Bragg diffraction near exact backscattering

PROBLEM

X-rays fall on a perfect crystal at a small angle ε to the normal of the reflecting planes, so that ε = 0 is exact backscattering.

(a) Reduce Maxwell's equations to an equation in one variable.
(b) Find the two-wave dispersion relation and the deviation parameter η.
(c) Find the reflectivity of a semi-infinite crystal.
(d) Express η through the photon energy and ε, keeping the curvature of the asymptotic spheres.
(e) Find the centre, the energy width and the angular range of total reflection.
(f) Find the half-maximum widths, the integrated reflectivities and the penetration depth.
(g) Extend the results to the second polarisation.
(h) Evaluate them for the (7 7 7) and (11 11 11) reflections of a silicon-like analyser crystal.

SOLUTION

Premises and conventions

P1. The crystal is perfect and fills the half-space z > 0, with vacuum at z < 0. The reflecting planes are parallel to the surface. Their spacing d includes the order of the reflection, so the reciprocal-lattice vector has the length h = 2π/d. It points along −z, out of the crystal.

P2. The incident wave is plane and monochromatic, with time factor exp(−iωt), photon energy E = ħω and vacuum wave number k = ω/c. It travels in the xz plane at the angle ε to the z axis. The glancing angle is θ = π/2 − ε and the scattering angle is π − 2ε.

P3. The crystal is non-magnetic, and its electrons respond as free charges (Thomson scattering), without absorption or resonance. With nₑ the thermally averaged electron density and rₑ the classical electron radius, the susceptibility at the energy E is the real function χ_E = −4π rₑ nₑ/k².

P4. Of the Fourier components of nₑ, the mean value and the pair belonging to the reflection and its opposite are kept. No other lattice reflection takes part.

P5. The mean susceptibility, its Fourier component and the detuning D defined in (5) are small compared with 1, and results are given to leading order in them. Where backscattering is specified, ε⁴ and δ², with δ = E/E₀ − 1, are also small compared with |χ_h|.

(a) The wave equation

Define a reference wave number and a reference energy by

k₀ = h/2 = π/d,   E₀ = ħck₀.   (1)

E₀ is the energy at which Bragg's law without refraction, λ = 2d sin θ, is met at normal incidence.

By P3 the product k²χ_E does not depend on the energy. We may therefore write k²χ_E = k₀²χ, where χ is the susceptibility at E₀. From here on, χ₀ and χ_h denote Fourier components at that energy. By P4,

χ(z) = χ₀ + χ_h exp(−ihz) + χ_h* exp(ihz),   χ_h = |χ_h| exp(iφ).   (2)

The two oscillating terms are complex conjugates because χ is real. The phase φ fixes the position of the planes relative to the surface. For a unit cell of volume V, the Fourier components of nₑ are F₀/V and F_h/V, where F₀ is the number of electrons in the cell and F_h is the structure factor. Hence

χ₀ = −4π rₑ F₀/(k₀²V),   χ_h = −4π rₑ F_h/(k₀²V).   (3)

The mean value is negative: χ₀ = −|χ₀|.

Take first σ polarisation, with the electric field along y. The medium is uniform along x, so the tangential wave number kₓ = k sin ε is the same inside and outside, and the field has the form U(z) exp(ikₓx − iωt). This field points along y and does not depend on y, so its divergence vanishes. Maxwell's equations then reduce to the Helmholtz equation

d²U/dz² + (k² cos²ε + k₀²χ)U = 0.

Introduce the dimensionless depth ζ = k₀z, for which hz = 2ζ, and let a prime denote d/dζ. Then

U″ + [s + χ₀ + χ_h exp(−2iζ) + χ_h* exp(2iζ)]U = 0,   s = (E/E₀)² cos²ε.   (4)

Energy and angle enter through the single quantity s, the squared normal component of the vacuum wave vector in units of k₀. No expansion in ε has been made.

(b) Two waves and their dispersion relation

The periodic terms in (4) change the normal wave number by ±2. They connect the wave exp(iζ), which runs into the crystal, with the wave exp(−iζ), which runs out of it. Both waves solve the equation for the mean medium when s + χ₀ = 1. We measure the departure from this condition by

D = s + χ₀ − 1,   η = D/|χ_h|.   (5)

The coefficients of (4) are periodic, so Bloch's theorem applies. We seek a Bloch wave with a small wave-number correction u:

U = A exp[i(1 + u)ζ] + B exp[i(−1 + u)ζ].

Insert this in (4) and collect the coefficients of the two exponentials. Since s + χ₀ − (1 ± u)² = D ∓ 2u − u², the result is

(D − 2u − u²)A + χ_h* B = 0,
χ_h A + (D + 2u − u²)B = 0.   (6)

The substitution also produces terms with the wave numbers ±3 + u, and their omission has to be justified. The amplitude C of the wave exp[i(3 + u)ζ] obeys [1 + D − (3 + u)²]C + χ_h* A = 0, so that C ≈ χ_h* A/8. It acts back on the first of equations (6) through the term χ_h C ≈ |χ_h|²A/8. This is of second order and is dropped under P5. The same argument holds for the wave with wave number −3 + u.

Equations (6) have a non-zero solution when their determinant vanishes:

(D − u²)² − 4u² = |χ_h|².   (7)

This is the equation of the dispersion surface. Written out, it is a quadratic in u²:

u⁴ − (4 + 2D)u² + D² − |χ_h|² = 0,

with the roots u² = 2 + D ± √(4 + 4D + |χ_h|²). The upper sign gives u² ≈ 4, which contradicts the smallness of u, and is discarded. The product of the two roots is D² − |χ_h|², so the remaining root is

u² = (D² − |χ_h|²)/[2 + D + √(4 + 4D + |χ_h|²)].

The denominator is positive and equals 4 to leading order. Therefore

u = |χ_h| p/2,   p² = η² − 1.   (8)

For |η| > 1 the correction u is real and the Bloch wave propagates. For |η| < 1 it is imaginary and the wave grows or decays with depth. The interval −1 ≤ η ≤ 1 is the stop band.

(c) Reflectivity

The second of equations (6) gives the amplitude ratio X = B/A. The term u² is of higher order than D + 2u = |χ_h|(η + p), so

X = −exp(iφ)/(η + p) = −exp(iφ)(η − p).   (9)

The last step uses (η + p)(η − p) = 1, which follows from (8).

The sign of p is fixed by the condition that no radiation comes from the depth of the crystal. Inside the stop band the factor exp(iuζ) must decay as ζ grows, which requires

p = i√(1 − η²)   for |η| ≤ 1.

Outside the stop band the mean energy flux along z is proportional to the period average of Im(U*U′). To leading order this is |A|² − |B|². The flux must be directed into the crystal, so |X| < 1, and by (9) p must have the sign of η:

p = sign(η) √(η² − 1)   for |η| > 1.

In the vacuum the field is U = exp(i√s ζ) + r exp(−i√s ζ), where r is the reflection amplitude. The tangential electric and magnetic fields are continuous at the surface, so U and U′ are continuous at ζ = 0:

1 + r = A + B,   √s (1 − r) = (1 + u)A − (1 − u)B.

Divide the second equation by the first and solve for r:

r = [√s (1 + X) − (1 − X) − u(1 + X)]/[√s (1 + X) + (1 − X) + u(1 + X)].

By P5, √s differs from 1, and u from 0, by small quantities of first order. To leading order the numerator is 2X and the denominator is 2, so r = X. The incident and reflected waves make the same angle with the normal, and the reflectivity is R = |r|². Inside the stop band |η − p|² = η² + (1 − η²) = 1. Hence

R = 1   for |η| ≤ 1,
R = [|η| − √(η² − 1)]²   for |η| > 1.   (10)

Reflection is total throughout the stop band. The curve (10) is even in η and falls as 1/(4η²) for large |η|.

(d) The deviation parameter and the asymptotic spheres

Equations (4) and (5) give η at any angle for which D is small:

η = [(E/E₀)² cos²ε − 1 − |χ₀|]/|χ_h|.   (11)

To see its geometrical meaning, put τ = (E/E₀) sin ε and ρ² = (E/E₀)² + χ₀. In units of k₀, τ is the tangential component of the wave vector and ρ is the wave number in the mean medium. With these definitions 1 + D = ρ² − τ². If the coupling χ_h is set to zero, (7) factorises into

τ² + (u + 1)² = ρ²   and   τ² + (u − 1)² = ρ².

Rotated about the surface normal, these two circles generate two spheres of radius ρ. Their centres are a distance 2 apart, which is the reciprocal-lattice vector in units of k₀. The dispersion surface approaches them for |η| ≫ 1, and they are its asymptotic spheres.

A line parallel to the normal at the distance τ from the axis meets the facing sides of the spheres at u = ±[√(ρ² − τ²) − 1]. The signed separation of the two points is

2[√(1 + D) − 1] ≈ D = η|χ_h|.

Thus η is the overlap of the spheres along the normal, in units of |χ_h|.

For ρ = 1 the spheres touch at τ = 0 and have a common tangent plane there. Replacing them by this plane would give η = 0 at every angle, so the whole angular dependence comes from their curvature. Each sphere recedes from the plane by the sagitta τ²/2, and the two together open a gap τ² ≈ ε².

For the algebraic form, write E = E₀(1 + δ) and use cos²ε = 1 − ε² + ε⁴/3 − …. Then

s = 1 + (2δ − ε²) + (δ² − 2δε² + ε⁴/3) + ….

The second bracket enters η divided by |χ_h|. Under the backscattering conditions of P5, ε⁴ ≪ |χ_h| and δ² ≪ |χ_h|, its contribution to η is small compared with 1. We drop it and obtain

η = (2δ − ε² − |χ₀|)/|χ_h|.   (12)

In this range the deviation parameter is linear in the energy offset and quadratic in the angle. A term linear in ε is absent because (11) is even in ε. At larger angles we use (11).

(e) Centre, energy width and angular range

Centre. The middle of the stop band is η = 0. By (12) it lies at

δ_c = |χ₀|/2 + ε²/2.   (13)

At normal incidence the centre is therefore at

E_c = E₀(1 + |χ₀|/2).   (14)

The shift is towards higher energy, and its sign can be checked from refraction. The mean refractive index is √(1 + χ₀) ≈ 1 − |χ₀|/2, so the wavelength inside the crystal is longer than in vacuum. To bring it back to 2d, the photon energy must be raised by the fraction |χ₀|/2. The term ε²/2 in (13) is the expansion of the factor 1/cos ε in Bragg's law.

Energy width. At fixed ε the edges η = ±1 lie at δ = δ_c ± |χ_h|/2. The full width ΔE of the range of total reflection is given by

ΔE/E = |χ_h|.   (15)

To leading order it makes no difference whether E, E₀ or E_c stands in the denominator. The width does not depend on ε, which displaces the band as a whole.

Angular range. At fixed energy, let η₀ = (2δ − |χ₀|)/|χ_h| be the value of η at normal incidence. Equation (12) becomes

η = η₀ − ε²/|χ_h|.

Tilting the ray lowers η. The condition −1 ≤ η ≤ 1 for total reflection reads

(η₀ − 1)|χ_h| ≤ ε² ≤ (η₀ + 1)|χ_h|.   (16)

Since (4) does not depend on the azimuth of the ray, the allowed directions are symmetric about the normal. There are three cases.

Case 1: η₀ < −1. The upper bound is negative, and no direction is totally reflected.

Case 2: −1 ≤ η₀ ≤ 1. The lower bound is met by every ε. The totally reflected directions fill a cone of half-angle √[(η₀ + 1)|χ_h|]. When the energy is tuned to the centre, E = E_c and η₀ = 0, total reflection holds for

ε ≤ ε_max = √|χ_h|.   (17)

The full opening angle is 2√|χ_h| and the solid angle is π|χ_h|. As a check, at ε = ε_max equation (13) raises the centre by |χ_h|/2, half the band width, which brings the lower edge of the band to the tuned energy. The widest filled cone occurs at the upper edge, η₀ = 1, and has the half-angle √(2|χ_h|).

Case 3: η₀ > 1. Normal incidence lies outside the stop band, and the totally reflected directions form a ring. With ε_c² = η₀|χ_h|, its edges are ε₊ and ε₋, where ε₊² = ε_c² + |χ_h| and ε₋² = ε_c² − |χ_h|. Its solid angle is π(ε₊² − ε₋²) = 2π|χ_h|, and its angular width is

ε₊ − ε₋ = 2|χ_h|/(ε₊ + ε₋).   (18)

For ε_c² ≫ |χ_h| this tends to |χ_h|/ε_c.

The ring connects (17) with diffraction far from backscattering. Let ε_c be the angle, now of any size, at which (11) vanishes, so that (E/E₀)² cos²ε_c = 1 + |χ₀|. The slope of (11) at this angle is

dη/dε = −2(1 + |χ₀|) tan ε_c/|χ_h|.

Treating η as linear in ε amounts to replacing the spheres by their tangent planes where they intersect. A change of η by 2 then corresponds, to leading order, to the Darwin width

Δε = |χ_h| cot ε_c.   (19)

For small ε_c this is |χ_h|/ε_c, in agreement with the limit of (18). As ε_c → 0 expression (19) diverges, whereas (16) stays finite. The curvature must therefore be kept once ε_c² is comparable with |χ_h|.

(f) Line shape and penetration depth

On the wings of (10) put |η| = cosh v with v > 0. Then R = exp(−2v). The reflectivity is 1/2 when exp(v) = √2, that is, at

|η| = (√2 + 1/√2)/2 = 3/(2√2).

The full width at half maximum in energy is therefore 1.061 ΔE. With the energy tuned to the centre, |η| = ε²/|χ_h|, and the reflectivity falls to 1/2 at ε = 1.030 ε_max. For ε ≫ ε_max it decreases as |χ_h|²/(4ε⁴).

The area under one wing of (10) is

∫₀^∞ exp(−2v) sinh v dv = (1/2)(1 − 1/3) = 1/3.

The flat top contributes 2, so the total area is ∫R dη = 8/3. At fixed angle dδ = |χ_h| dη/2, and the energy-integrated reflectivity is

∫R dE = (4/3)|χ_h|E₀ = (4/3)ΔE.   (20)

At fixed energy the element of solid angle is dΩ = 2πε dε = π|χ_h| |dη|. With the energy tuned to the centre, η runs from 0 downwards and covers half of the curve, whose area is 4/3. Hence

∫R dΩ = (4π/3)|χ_h|.   (21)

For the penetration depth, use (8) to write the depth factor of the Bloch wave as

exp(iuζ) = exp(ipz/2Λ),   Λ = 1/(k₀|χ_h|) = d/(π|χ_h|).   (22)

At the centre of the band p = i, and the intensity averaged over a period decays as exp(−z/Λ). The number of planes within this depth is N = Λ/d, so (15) can be written ΔE/E = 1/(πN). A weaker reflection lets the wave reach more planes and selects a narrower relative band.

To find the thickness needed for nearly total reflection at the centre of the band, replace the crystal by a plate of thickness L and take η = 0. Both roots p = ±i are now allowed, and by (9) their amplitude ratios are X = ±i exp(iφ). No wave enters through the rear face, so the backward amplitude vanishes at z = L. The superposition with this property has a forward amplitude proportional to cosh[(L − z)/2Λ] and a backward amplitude proportional to i exp(iφ) sinh[(L − z)/2Λ], with the same constant. Their ratio at z = 0 gives

R = tanh²(L/2Λ).   (23)

The semi-infinite result R = 1 is recovered for L ≫ Λ.

(g) The second polarisation

For π polarisation the magnetic field points along y and has the form W(z) exp(ikₓx − iωt). Maxwell's equations give

d/dz[(1 + χ_E)⁻¹ dW/dz] + [k² − kₓ²/(1 + χ_E)]W = 0.

To first order in the susceptibility this is

d²W/dz² + k² cos²ε W − d/dz(χ_E dW/dz) + kₓ²χ_E W = 0.

Let a Fourier component of χ_E scatter a wave of normal wave number K₁ into one of normal wave number K₂. The last two terms then give that component the weight K₁K₂ + kₓ², where σ polarisation had the weight k². In these small terms we may put K₁ and K₂ equal to ±k cos ε.

For forward scattering K₂ = K₁, and the weight is k²(cos²ε + sin²ε) = k². The term χ₀ is unchanged. For reflection K₂ = −K₁, and the weight is k²(sin²ε − cos²ε) = −k² cos 2ε. Equations (6) therefore hold with χ_h replaced by −χ_h cos 2ε.

At the surface W and (1 + χ_E)⁻¹ dW/dz are continuous, which to leading order are the conditions used in (c). The minus sign changes the phase of r and leaves R unchanged. Near backscattering cos 2ε = 1 − 2ε² + …, so the coupling changes in magnitude by 2ε²|χ_h|, a quantity of second order. Equations (12) to (18) and (20) to (23) thus hold for both polarisations.

Under P1 to P5 the answer is the following. At normal incidence the band of total reflection is centred at the relative energy |χ₀|/2 above E₀ and has the relative width |χ_h|. With the energy tuned to this centre, E = E_c, all rays with ε ≤ √|χ_h| are totally reflected.

(h) Numerical illustration

Take a silicon-like model analyser with the diamond structure, cut parallel to the (1 1 1) planes and held at T = 293 K. Its atoms have Z = 14 electrons and the mass m = 28 amu. The cubic lattice constant is assumed to be a = 5.4 Å. The atomic form factors are assumed to be f = 2.2 for (7 7 7) and f = 1.3 for (11 11 11). The results below rest on these assumed parameters and belong to the model.

For the reflection (n n n) the spacing is d = a/(n√3), and the cell volume is V = a³. The cell holds 8 atoms, so F₀ = 8Z. They form two face-centred cubic sublattices displaced by a quarter of the body diagonal. The four atoms of each sublattice scatter in phase, and the displacement gives the relative phase factor exp(−3πin/2), which is ±i for odd n. Since |1 ± i| = √2,

|F_h| = 4√2 f exp(−M).

For harmonic vibrations the Debye–Waller amplitude factor is exp(−M), with M = h²w²/2 = 2k₀²w². Here w² is the mean square displacement of an atom along the normal. An oscillator of mass m and frequency Ω has the mean square displacement (ħ/2mΩ) coth(ħΩ/2k_BT). To obtain w², we average this over a Debye spectrum with the normalised weight 3Ω²/Ω_D³ up to Ω_D = k_BΘ/ħ. With y = Ω/Ω_D,

w² = [3ħ²/(2m k_BΘ)] ∫₀¹ y coth(yΘ/2T) dy.

For Θ we take the Debye temperature of silicon, 645 K (compiled value, Råsander 2015). The integral is then 1.03, and w = 0.0643 Å.

P4 is imposed on this model as a premise; it does not follow from the lattice. At E = E₀ and ε = 0 the incident wave vector is −1/2 times the reciprocal-lattice vector of the reflection. Another reciprocal-lattice point (g₁ g₂ g₃) then lies on the Ewald sphere if g₁² + g₂² + g₃² = n(g₁ + g₂ + g₃). The point (3 1 9) meets this condition for n = 7, and (5 5 15) meets it for n = 11. The values below are the two-wave values, with the coupling to such points left out and, by P3, without absorption.

Equations (1), (3), (14), (15), (17) and (22) give the following values. In each line the first entry is for (7 7 7) and the second for (11 11 11).

Spacing d:   0.445 Å;   0.283 Å
Reference energy E₀:   13.9 keV;   21.9 keV
Debye–Waller factor exp(−M):   0.663;   0.362
Structure factor |F_h|:   8.25;   2.66
Mean susceptibility |χ₀|:   5.06 × 10⁻⁶;   2.05 × 10⁻⁶
Relative width ΔE/E = |χ_h|:   3.73 × 10⁻⁷;   4.88 × 10⁻⁸
Shift of the centre E_c − E₀:   35.2 meV;   22.4 meV
Energy width ΔE:   5.19 meV;   1.07 meV
Half-angle ε_max:   6.11 × 10⁻⁴ rad;   2.21 × 10⁻⁴ rad
Penetration depth Λ:   0.0380 mm;   0.185 mm

All four susceptibility components are below 10⁻⁵, and at E = E_c and ε = ε_max both δ² and ε⁴ are below 10⁻⁴|χ_h|, in keeping with P5.

For both reflections the refraction shift exceeds the whole width of the band. A photon of energy E₀ at normal incidence has η = −|χ₀|/|χ_h|, which is −13.6 for (7 7 7) and −42.0 for (11 11 11). By (10) its reflectivity is 0.00136 and 1.42 × 10⁻⁴ respectively, compared with 1 at E_c.

The plot below shows the centre and the edges of the band of total reflection for (7 7 7), from (13) and (15), against the angle in units of ε_max = 6.11 × 10⁻⁴ rad. The band is centred 35.2 meV above E₀ at normal incidence and rises quadratically with ε, keeping its width of 5.19 meV. The horizontal line at E_c lies inside the band from ε = 0 to ε_max, which gives the filled cone, while the line at E_c + 2ΔE, where η₀ = 4, lies inside it only between two non-zero angles, which gives a ring.

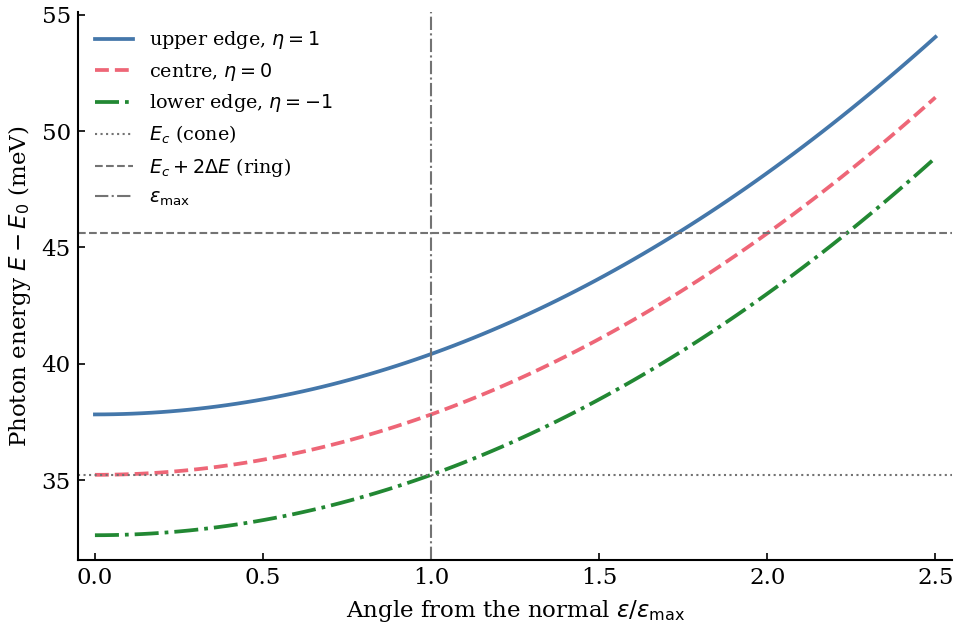

By (23), a reflectivity of 0.99 at the centre of the band needs a plate of thickness L = 2Λ artanh √R. This is 0.228 mm for (7 7 7) and 1.11 mm for (11 11 11).

To leading order E_c is proportional to 1/d. A uniform temperature change ΔT therefore moves the centre by the fraction −α_L ΔT, where α_L is the linear expansion coefficient. With α_L = 2.6 ppm/K for silicon at this temperature (compiled value, Kaye and Laby), the centre moves by one full band width for ΔT = |χ_h|/α_L. This is 0.143 K for (7 7 7) and 0.0188 K for (11 11 11).

Finally, compare the angular acceptance with that of the same planes used at ε_c = π/4 in σ polarisation, where (19) gives the width |χ_h|. At backscattering the full opening angle is 2√|χ_h|, larger by the factor 2/√|χ_h|. The model analyser thus gains a factor of 3280 in angular width for (7 7 7), with a band 5.19 meV wide, and a factor of 9060 for (11 11 11), with a band 1.07 meV wide.